QUESTION

How can I find the width and stress of a strained Si stripe from the stress it leaves in the substrate?

A long Si stripe lies on relaxed Si0.8Ge0.2, with a (001) surface. Its thickness is h = 15 ± 0.3 nm. I know neither the distance between its edges nor the stress it still carries. What I have is the normal stress σ across the stripe, in the top plane of the substrate, at distances x from the centre line (tension positive):

x = 0 nm: σ = −130 MPa
x = 280 nm: σ = 136 MPa
x = 340 nm: σ = 68 MPa
x = 420 nm: σ = 39 MPa
x = 520 nm: σ = 22 MPa

The values were made for this exercise and rounded to whole MPa. Each has an independent standard error u = 1 MPa. The centre line itself is located with a standard error of 2 nm, and that error is common to all five positions. What are the width, the stress and the strain of the stripe, and how uncertain are they?

ANSWER

Plot 1/σ against x². In the edge-force model the points lie on a straight line, whose slope and intercept give both unknowns.

1. The model

Let the stripe occupy |x| < a and carry a uniform stress s across its width, positive in tension. The force in it, per unit length of stripe, is f = s h. The substrate is an isotropic elastic half-space in plane strain, free of stress before the stripe is added.

The film force jumps from 0 to f at x = −a and back to 0 at x = +a. Balance of the film at each jump requires a concentrated shear force from the substrate. By reaction, the film exerts on the substrate

+f (towards +x) at x = −a,
−f (towards −x) at x = +a.

A tensile stripe therefore pulls the substrate surface inwards at both edges.

For one line force Q per unit length, acting along +x on the surface at the origin, the Flamant solution is

σ_rr = −2Q cos θ/(πr), σ_θθ = σ_rθ = 0,

with θ measured from the +x direction into the solid. The tractions on a half-circle around the origin add up to −Q along x, which balances the applied force. On the surface, θ = 0 for x > 0 and θ = π for x < 0. Both cases give

σ_xx = −2Q/(πx).

Adding the two edge forces gives

σ(x) = (2f/π) [1/(x − a) − 1/(x + a)] = −4fa/[π(a² − x²)].

The stress is opposite in sign to s below the stripe and has the same sign as s outside it. No elastic constant of the substrate enters.

A cut through the centre checks both factor and sign. At depth z below x = 0, projecting the two radial stresses onto x gives

σ_xx(0, z) = −4fa³/[π(a² + z²)²].

Its integral over z from 0 to ∞ is −f. The substrate carries exactly the force that balances the film.

2. Making the problem linear

Take the reciprocal of the surface stress and write X = x², y = 1/σ:

y = pX − q, with p = π/(4fa) and q = πa/(4f).

The ratio q/p is a², and the product pq is π²/(16f²). Hence

a = √(q/p), f = π/[4√(pq)] for f > 0.

The data fix the sign of f: σ is negative at the centre and positive outside, so f is positive and the stripe is in tension.

3. The fit

A small error δσ changes y by −δσ/σ². The standard error of y is thus u/σ², and the weight of a reading is w = σ⁴/u². Let W = Σw, and let a bar denote the weighted mean, for example X̄ = ΣwX/W. Minimising Σw(y − pX + q)² gives

D = Σw(X − X̄)²,
p = Σw(X − X̄)(y − ȳ)/D,
q = pX̄ − ȳ.

The five readings yield

X̄ = 4.57 × 10⁴ nm²,
p = 1.92 × 10⁻⁷ MPa⁻¹ nm⁻²,
q = 0.00770 MPa⁻¹,

and from these

a = 200.2 nm,
f = 20.4 N/m.

Putting p and q back into σ = 1/(px² − q) gives the fitted stresses:

x = 0 nm: -129.9 MPa
x = 280 nm: 135.8 MPa
x = 340 nm: 68.9 MPa
x = 420 nm: 38.2 MPa
x = 520 nm: 22.6 MPa

The sum of squared residuals, divided by u², is χ² = 1.9. Five readings and two parameters leave 3 degrees of freedom, for which the expected χ² is 3 to first order in the errors. The value found is smaller, so this test gives no reason to reject the model.

X = x² runs along the horizontal axis, and the line shows y = pX − q with p and q held at their fitted values. The reciprocals of the five readings lie close to this line. It crosses y = 0 at X = a², which marks the stripe edge at a = 200.2 nm.

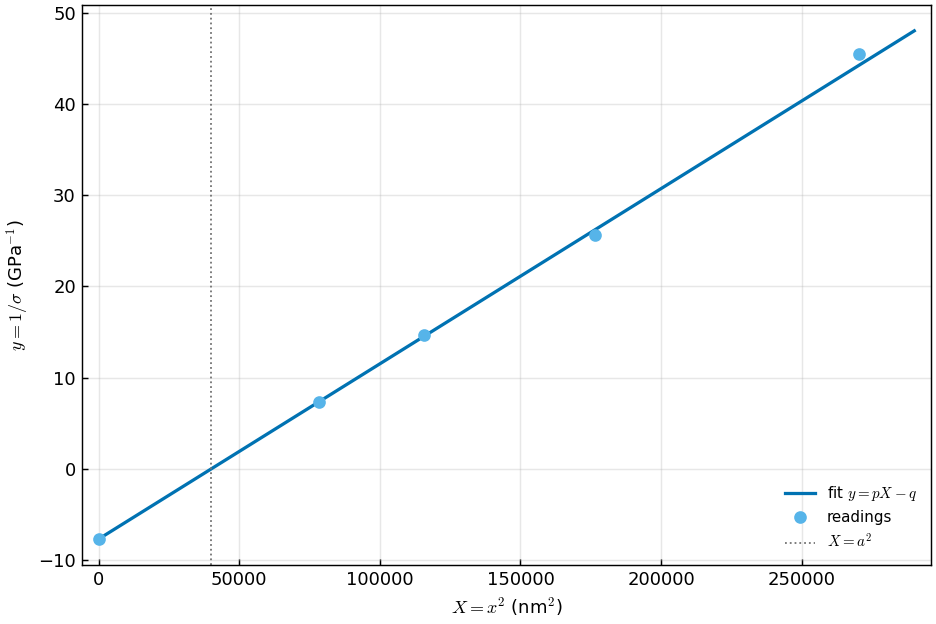

The reciprocal does not distort the answer noticeably here. Minimising the squared residuals of σ itself gives a = 200.1 nm, which differs from the value above by less than the standard error found next.

4. Errors of the stress readings

Treat the weights as fixed. Their own errors multiply residuals, which are themselves of the order of the errors, so they contribute at second order.

Since each y has variance 1/w, the formula for p gives Var p = 1/D, and the mean has Var ȳ = 1/W. The covariance of p and ȳ is Σw(X − X̄)/(DW) = 0. With q = pX̄ − ȳ it follows that

Var q = 1/W + X̄²/D,
Cov(p, q) = X̄/D.

Now take logarithms of the two inversion formulas:

ln a = ½ ln q − ½ ln p,
ln f = ln(π/4) − ½ ln p − ½ ln q.

Write A = Var p/p², B = Var q/q² and C = Cov(p, q)/(pq). To first order the relative errors are

(δa/a)² = (A + B − 2C)/4,
(δf/f)² = (A + B + 2C)/4.

Here C is positive, because X̄, p and q are. The correlated part of the errors cancels in the ratio q/p but adds up in the product pq, so the width comes out relatively more precise than the force:

δa/a = 0.26 %,
δf/f = 0.59 %.

5. Error of the centre line

An offset common to all positions does not average out like independent noise. Suppose the true positions are x + d, while the fit uses x. To first order in d, the data then contain an extra term 2pdx. The fit turns this term into false changes of p and q.

Let β be the weighted slope of x against X,

β = Σw(X − X̄)(x − x̄)/D.

The same least-squares formulas, applied to the extra term, give

Δp = 2pdβ,
Δq = 2pd(βX̄ − x̄).

Inserting these into the logarithms, with q = pa², gives

Δa/a = d [(βX̄ − x̄)/a² − β],
Δf/f = −d [(βX̄ − x̄)/a² + β].

For d = +2 nm the shifts are −0.70 % in a and −0.66 % in f. For a this exceeds the error from the stress readings. Repeating the readings at the same marked positions would leave it unchanged. Readings at −x would help, because the extra term 2pdx changes sign there: the average of y at x and −x is free of d to first order.

6. From force to stress and strain

The stripe stress is s = f/h. The thickness error is independent of the other two, so

(δs/s)² = (δf/f)² + (Δf/f)² + (δh/h)².

The last term is the largest. It alone contributes 2.0 %, compared with 0.88 % from the other two together. Better stress readings cannot bring the relative error of s below that of h.

For the strain, take the stripe to be a (001) Si film with equal in-plane strains e and a stress-free top. Zero normal stress requires

2C₁₂e + C₁₁e_z = 0, so e_z = −2C₁₂e/C₁₁.

The in-plane stress is then

s = (C₁₁ + C₁₂)e + C₁₂e_z = Me, with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give M = 180 GPa. No error is assigned to them, so e has the same relative error as s.

7. Result

With the independent contributions added in quadrature:

width 2a = 400 ± 3.0 nm
edge force f = 20.4 ± 0.18 N/m
stress s = 1.36 ± 0.030 GPa, tensile
strain e = 0.756 ± 0.017 %

These are standard errors within the model: uniform film stress, forces concentrated at the two edges, and an isotropic half-space below. The strain also relies on equal in-plane strains in the stripe.